Dear colleague,

In the model set out below, your PS-b-PDMS film of mean thickness 1.5 L₀ on a PDMS brush has a lower free energy as two terraces of heights L₀ and 2L₀ than as any flat film. Here L₀ is the bulk lamellar period. This is one case of a general result. When the wetting energies are fixed and steps cost nothing, terraces of n and n + 1 periods coexist at the heights nL₀ and (n + 1)L₀, and every mean thickness between these values gains from terracing. By an elastic tolerance window I mean an interval of mean thickness around nL₀ in which a flat, strained film has the lowest free energy. The result says that this window has zero width. I derive it twice, first by minimising a free energy and then from the force on a step, and afterwards I set out what each route assumes.

The model

Premise 1. The film is an incompressible melt of identical diblock chains, each of volume v, at fixed temperature. It forms lamellae parallel to the substrate. Its building unit is a leaflet, by which I mean one sheet of chains with their junctions on a single PS/PDMS interface. A leaflet is half a period. If its thickness is ℓ, each chain occupies an interfacial area a = v/ℓ.

Premise 2. Segregation is strong. The interface is sharp and has a constant tension γ. Each chain acts as a Gaussian spring stretched along the film normal, with force Kℓ and stretching free energy ½Kℓ². Each block fills a fixed fraction of ℓ, so one constant K covers both blocks. The leaflet thickness of an unconstrained bulk stack is ℓ₀, and L₀ = 2ℓ₀.

Premise 3. I assume that the PDMS block lies against both the brush and the free surface. A flat piece of film then contains an even number 2n of leaflets, that is n periods, and has thickness h = 2nℓ. The brush is a fixed substrate that takes up no chains, and h is measured from its top. The film covers the whole substrate, so n ≥ 1 everywhere.

Premise 4. The wetting energies of the two boundaries add up to a constant Γ per unit area, independent of n and of h.

Premise 5. The film consists of flat pieces, and the steps between them carry no energy. The total area and the total volume are fixed, and chains can pass from one piece to another.

I write "energy" for Helmholtz free energy and measure pressures from the ambient pressure. The mean thickness of the film is H, and x = H/L₀ is the same thickness counted in periods. The stretch ratio of a piece is λ = ℓ/ℓ₀ = h/(nL₀), so λ > 1 means layers thicker than in the bulk. The letter n labels the lower of two terraces, and m is a general number of periods. The fraction of the area occupied by the higher terrace is φ.

First derivation: minimising the energy at fixed volume

The energy of one chain is its stretching energy plus its share γa of the interface:

e(ℓ) = ½Kℓ² + γv/ℓ.   (1)

Its derivative Kℓ − γv/ℓ² changes sign once, from negative to positive. The bulk stack sits at this minimum, so

ℓ₀³ = γv/K, or equivalently K/v = 8γ/L₀³.   (2)

A flat piece with m periods and thickness h has ℓ = h/(2m) and holds h/v chains per unit area. Its energy per unit area is Γ + (h/v)e, which by (1) is Γ + 2mγ + Kh³/(8m²v). Eliminating K/v with (2) gives

Fₘ(h) = Γ + 2mγ + γh³/(m²L₀³) = Γ + mγ(λ³ + 2).   (3)

The term 2mγ counts the interfaces, and the cubic term is the stretching. There is one such branch for every m.

Now let a fraction 1 − φ of the area have n periods and thickness h₁, and let the rest have n + 1 periods and thickness h₂. The mean energy per unit area and the volume constraint are

F = (1 − φ)Fₙ(h₁) + φFₙ₊₁(h₂),
H = (1 − φ)h₁ + φh₂.   (4)

I introduce a Lagrange multiplier s and make F − sH stationary with respect to h₁, h₂ and φ, for 0 < φ < 1. The first two variations give the first line below, and the third gives the second:

Fₙ′(h₁) = Fₙ₊₁′(h₂) = s,
Fₙ(h₁) − sh₁ = Fₙ₊₁(h₂) − sh₂.   (5)

A prime denotes d/dh. The tangents to the two branches thus have the same slope and the same intercept at h = 0, which makes them one common tangent. From (3), the slope and intercept on any branch are

Fₘ′ = 3γλ²/L₀,
Fₘ − hFₘ′ = Γ + 2mγ(1 − λ³).   (6)

The slope depends on λ but not on m, and it increases with λ for λ > 0. Equal slopes therefore force both terraces to have the same stretch ratio. With this common λ, equal intercepts require

Γ + 2nγ(1 − λ³) = Γ + 2(n + 1)γ(1 − λ³).

The wetting energy cancels, and what remains is 2γ(1 − λ³) = 0. Its one positive root is λ = 1. The common tangent is therefore unique and touches the branches at

h₁ = nL₀, h₂ = (n + 1)L₀.   (7)

Setting λ = 1 in (6) gives the tangent line itself,

T(h) = Γ + 3γh/L₀,   (8)

and inserting (7) into the volume constraint gives the lever rule

φ = x − n.   (9)

This fraction lies strictly between 0 and 1 for every mean thickness with n < x < n + 1.

So far we have a stationary point. To show that it is a global minimum, subtract the line (8) from the branch (3), using h = mλL₀:

Fₘ(h) − T(h) = mγ(λ³ − 3λ + 2) = mγ(λ − 1)²(λ + 2).   (10)

The right side is positive for every λ > 0 except λ = 1, where it vanishes. Take any pattern of flat pieces, labelled i, with area fractions wᵢ, period numbers mᵢ and stretch ratios λᵢ. Since T is linear in h, its area average is T(H), whatever the pattern. Averaging (10) then gives

F = T(H) + γ Σᵢ wᵢmᵢ(λᵢ − 1)²(λᵢ + 2).   (11)

No pattern lies below T(H), and a pattern reaches this bound if and only if all its pieces are unstrained. The two terraces (7), in the proportions (9), reach it.

A flat film with m periods has λ = x/m. By (10), it lies above the terraced film by

Wₘ = γ(x − m)²(x + 2m)/m²   (12)

per unit area. If x is not an integer, Wₘ is positive for every m. Every mean thickness between nL₀ and (n + 1)L₀ therefore lowers its energy by forming terraces, which is the result.

To identify the best flat competitor, write the flat energy as Γ + γ(2m + x³/m²). As a function of a continuous m it is convex, with its minimum at m = x. The best integer is consequently n or n + 1, and the gain over the best flat film is

W = min(Wₙ, Wₙ₊₁).   (13)

As x approaches n, (12) tends to zero as 3γ(x − n)²/n. A small strain costs little, but the terraced film has no strain energy at all and pays nothing for its steps. The gain stays positive however close x comes to n, so no tolerance window remains.

The excess energy Wₘ of a flat film over the terraced film, from (12) and in units of γ, is plotted against the mean thickness for one and for two periods. The gain W follows the lower of the two curves and is largest where they cross, at x = 1.39, so your film at x = 1.5 lies on the side where two periods make the better flat state. The curves touch the zero line of the terraced film only at x = 1 and x = 2, respectively, and both lie above it everywhere in between.

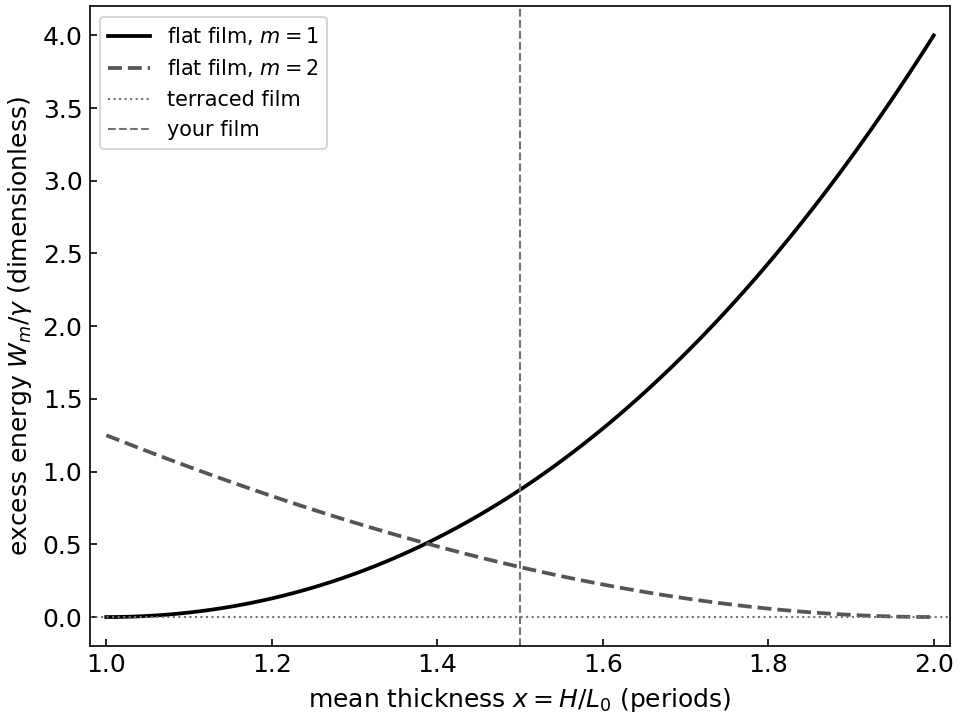

Second derivation: the force on a step

This time I begin with the stresses inside one leaflet, and I use none of the equations (1) to (13).

The chains have number density 1/v, and each carries a force Kℓ over an extension ℓ along the normal. By the virial expression for stress, which is number density times force times extension, they contribute a tensile normal stress Kℓ²/v, averaged over the leaflet. Incompressibility adds an isotropic pressure, whose average I call p. The top of a terrace is flat and free, and by premise 4 the boundaries exert no thickness-dependent force on each other. The total normal stress therefore vanishes throughout the terrace:

−p + Kℓ²/v = 0.   (14)

In the plane of the film the springs do not pull, but the pressure still pushes. Across a cut of unit length through one leaflet, the interface pulls with γ and the pressure pushes with pℓ. The net lateral tension of the leaflet is

t(ℓ) = γ − pℓ = γ − Kℓ³/v.   (15)

An unconstrained bulk stack adjusts its lateral size until this tension vanishes. That condition fixes ℓ₀ through Kℓ₀³/v = γ, and so

t = γ(1 − λ³).   (16)

A leaflet thicker than ℓ₀ has negative tension and tends to spread. A thinner one has positive tension and tends to contract.

Next, let the leaflets exchange chains. At fixed temperature, the reversible work needed to change the area A and the chain number N of a leaflet is t dA + μ dN, where μ is the chemical potential of a chain. The leaflet is extensive in A and N, so the Gibbs–Duhem relation A dt + N dμ = 0 holds. With A/N = v/ℓ and the tension (15), it gives

dμ/dℓ = −(v/ℓ) dt/dℓ = 3Kℓ.   (17)

The chemical potential increases strictly with ℓ. Leaflets in exchange equilibrium have equal μ, and hence equal thickness and equal tension. This holds for leaflets in the same terrace and for leaflets on opposite sides of a step.

Consider a step between n and n + 1 periods, held in place by an external agent while the chains equilibrate. Count the leaflets as 2n that extend over the whole substrate and two more that extend over the higher terrace. Let the agent move the step so that the higher terrace gains an area dA. The two extra leaflets each gain dA, and the others keep their area. Chains are redistributed, but the terms μ dN add up to zero because μ is common and the total number of chains is fixed. The wetted areas do not change, and the step itself costs nothing. The agent therefore does the work 2t dA. Equivalently, the film pushes on each unit length of the step with the force

P = −2t = 2γ(λ³ − 1),   (18)

counted positive when it tends to enlarge the higher terrace.

A step that is free to move is at rest when P = 0, which by (18) means λ = 1. All leaflets then have their bulk thickness, and the two terraces have the heights 2nℓ₀ = nL₀ and 2(n + 1)ℓ₀ = (n + 1)L₀. The coexistence heights follow from the fact that the two extra leaflets end at the step, where nothing is present to balance a tension in them.

It remains to show that a flat film is driven towards this state. With the higher terrace covering a fraction φ, the total leaflet area per unit substrate area is 2(n + φ). Volume conservation gives H = 2(n + φ)ℓ, so that

λ = x/(n + φ),
P(φ) = 2γ[x³/(n + φ)³ − 1].   (19)

The force decreases strictly with φ and vanishes at φ* = x − n. Suppose that n < x < n + 1. At φ = 0, which is the flat film of n periods, P is positive, so an island of the higher terrace grows. At φ = 1, which is the flat film of n + 1 periods, P is negative, so a hole grows. From either side the force points towards φ*, and it keeps its sign until the step arrives there.

Let the agent release the step reversibly. At fixed temperature, the work that the film delivers equals its loss of free energy. Per unit substrate area this work is the integral of P dφ, and an antiderivative of P is

Q(φ) = −γx³/(n + φ)² − 2γ(n + φ).

At the end point n + φ* = x, so Q(φ*) = −3γx. Starting from the flat film of n periods, the work delivered is

Q(φ*) − Q(0) = γ(x³/n² − 3x + 2n) = γ(x − n)²(x + 2n)/n².   (20)

Starting from the flat film of n + 1 periods, it is

Q(φ*) − Q(1) = γ(x − n − 1)²(x + 2n + 2)/(n + 1)².   (21)

Both are positive throughout n < x < n + 1. A flat film with any other number of periods is also driven to form steps: by (18), islands grow on it if it has λ > 1, and holes grow in it if it has λ < 1. Every intermediate thickness thus gives up energy by terracing. Equations (20) and (21) agree with (12) for m = n and m = n + 1, so the two routes give the same heights, the same area fractions and the same gain.

Your film

For x = 1.5 we have n = 1 and φ = 1/2. Half the area stands at L₀ and half at 2L₀, whatever the values of γ, K and Γ. The flat film of one period would have λ = 3/2 and an excess energy W₁ = 7γ/8. The flat film of two periods would have λ = 3/4 and W₂ = 11γ/32. The compressed film of two periods is the better flat state, and the terraced film lies below both.

To attach magnitudes, I assume L₀ = 40 nm and γ = 5 mJ/m². These are round parameters of the model, and the numbers that follow belong to the model and are not measured properties of PS-b-PDMS. The mean thickness is 60 nm, and the terraces stand 40 nm and 80 nm above the brush. The gains are W₁ = 4.375 mJ/m² and W₂ = 1.719 mJ/m². By (19), the edge of a first island on the flat one-period film is pushed outwards with 23.75 mN/m. The edge of a first hole in the flat two-period film is pushed outwards with 5.781 mN/m.

For comparison, take a nearly commensurate film with x = 1.02. It puts a fraction 0.020 of its area into the higher terrace and gains W = 0.00604 mJ/m². This is less than a hundredth of the gain of your film, but it is positive.

What each route assumes

Both routes rest on premises 1 to 5, and the result holds for x ≥ 1 within them. They differ in what they ask of the leaflet and of the motion of chains.

The first route assumes that the energy is a sum over flat pieces, each with an energy that is a function of its own thickness and period number. It compares states and needs no path between them. I gave all leaflets within one piece the same thickness, but this can be dropped. A single leaflet has the energy ½γ(λ³ + 2) per unit area, which exceeds 3γℓ/L₀ by ½γ(λ − 1)²(λ + 2). The bound T(H) therefore holds leaflet by leaflet.

The particular form (1) can be dropped too. Let e(ℓ) be any function with a unique global minimum e₀ at ℓ₀. Then

Fₘ(h) − Γ − e₀h/v = (h/v)[e(h/(2m)) − e₀] ≥ 0,   (22)

with equality at h = mL₀ and nowhere else. One straight line again supports all branches at the commensurate thicknesses. Strong segregation supplies the size of the gain in (12), while its sign and the heights (7) follow from the existence of that minimum.

Because this route covers all patterns, it also shows what the model leaves undecided. The line (8) touches every branch, so any mixture of unstrained terraces with the right mean thickness has the energy T(H). Your film could put three quarters of its area at L₀ and one quarter at 3L₀ with the same energy as the equal mixture of L₀ and 2L₀. The lever rule (9) thus applies once two adjacent levels are specified. Nor does (11) contain the sizes or shapes of the terraces.

The second route assumes a force law, exchange equilibrium among all leaflets, and a step that can be moved reversibly between two adjacent levels. It needs the tension t(ℓ) to decrease strictly and to pass through zero. Under that condition the Gibbs–Duhem relation still makes μ increase with ℓ, and P = −2t still decreases with φ and vanishes at φ*. The conclusion then holds without the cubic law (16). The two descriptions are linked by t = de/da at fixed v. A tension that decreases with ℓ increases with a, so this route asks that e be strictly convex in a. That is a stronger demand than the single global minimum needed in (22). In return it gives the direction of the force at every stage between the flat and terraced films. It compares states along that path, whereas the bound over all patterns comes from (11).

Both routes need the local number of periods to be able to change. From (3), Fₘ″ = 6γh/(m²L₀³) is positive. By Jensen's inequality, any variation of thickness at fixed m and fixed volume raises the energy. A film that cannot create or remove leaflets therefore stays flat at its minimum, and the gain (12) requires a step. Neither route contains a time, so neither tells you how long to anneal.

Both routes use the independence of Γ from n: in the first, Γ cancels between the intercepts and in the bound (10), and in the second it drops out of the force. Suppose instead that the wetting energy Γₙ depends on the period number, though still not on the strain. Write δₙ = Γₙ₊₁ − Γₙ and take its magnitude below 2γ. The equality of intercepts becomes 2γ(1 − λ³) + δₙ = 0, and the force becomes P = 2γ(λ³ − 1) − δₙ. Either gives the common stretch ratio of a stationary pair of terraces with n and n + 1 periods as

λ³ = 1 + δₙ/(2γ).   (23)

A flat film of n ≥ 2 periods then resists both islands of n + 1 periods and holes of n − 1 periods when

δₙ₋₁ ≤ 2γ(λ³ − 1) ≤ δₙ.   (24)

This interval of stability against the adjacent levels has nonzero width if δₙ > δₙ₋₁. Premise 4 sets both differences to zero and closes it. For an assumed δ₁ = 0.1 mJ/m², the stationary pair with one and two periods would stand at 40.13 nm and 80.27 nm. Their ratio would still be 2, since they share one λ. To detect from the heights a wetting energy that depends on the period number alone, you therefore have to compare them with the bulk period, and not with each other.

Finally, both routes use the absence of a step energy in premise 5. Give the step an energy τ per unit length and keep the other premises. Take a square film of side D whose outer edges carry no energy, and divide it by one straight step into two unstrained terraces in the proportions (9). This state lies τD above the bound D²T(H), while the best flat film lies D²W above it. The terraced state is the lower one whenever

D > τ/W.   (25)

The condition is sufficient, since I have tried just one shape of step. With an assumed τ = 200 pN, it is met for D above 116 nm in your film, and for D above 33.1 μm in the film with x = 1.02. The step cost grows as D and the gain as D², and W is positive for every noninteger x. For any finite τ, each intermediate mean thickness therefore still lowers its energy by forming terraces, provided that your film is wide enough to satisfy (25).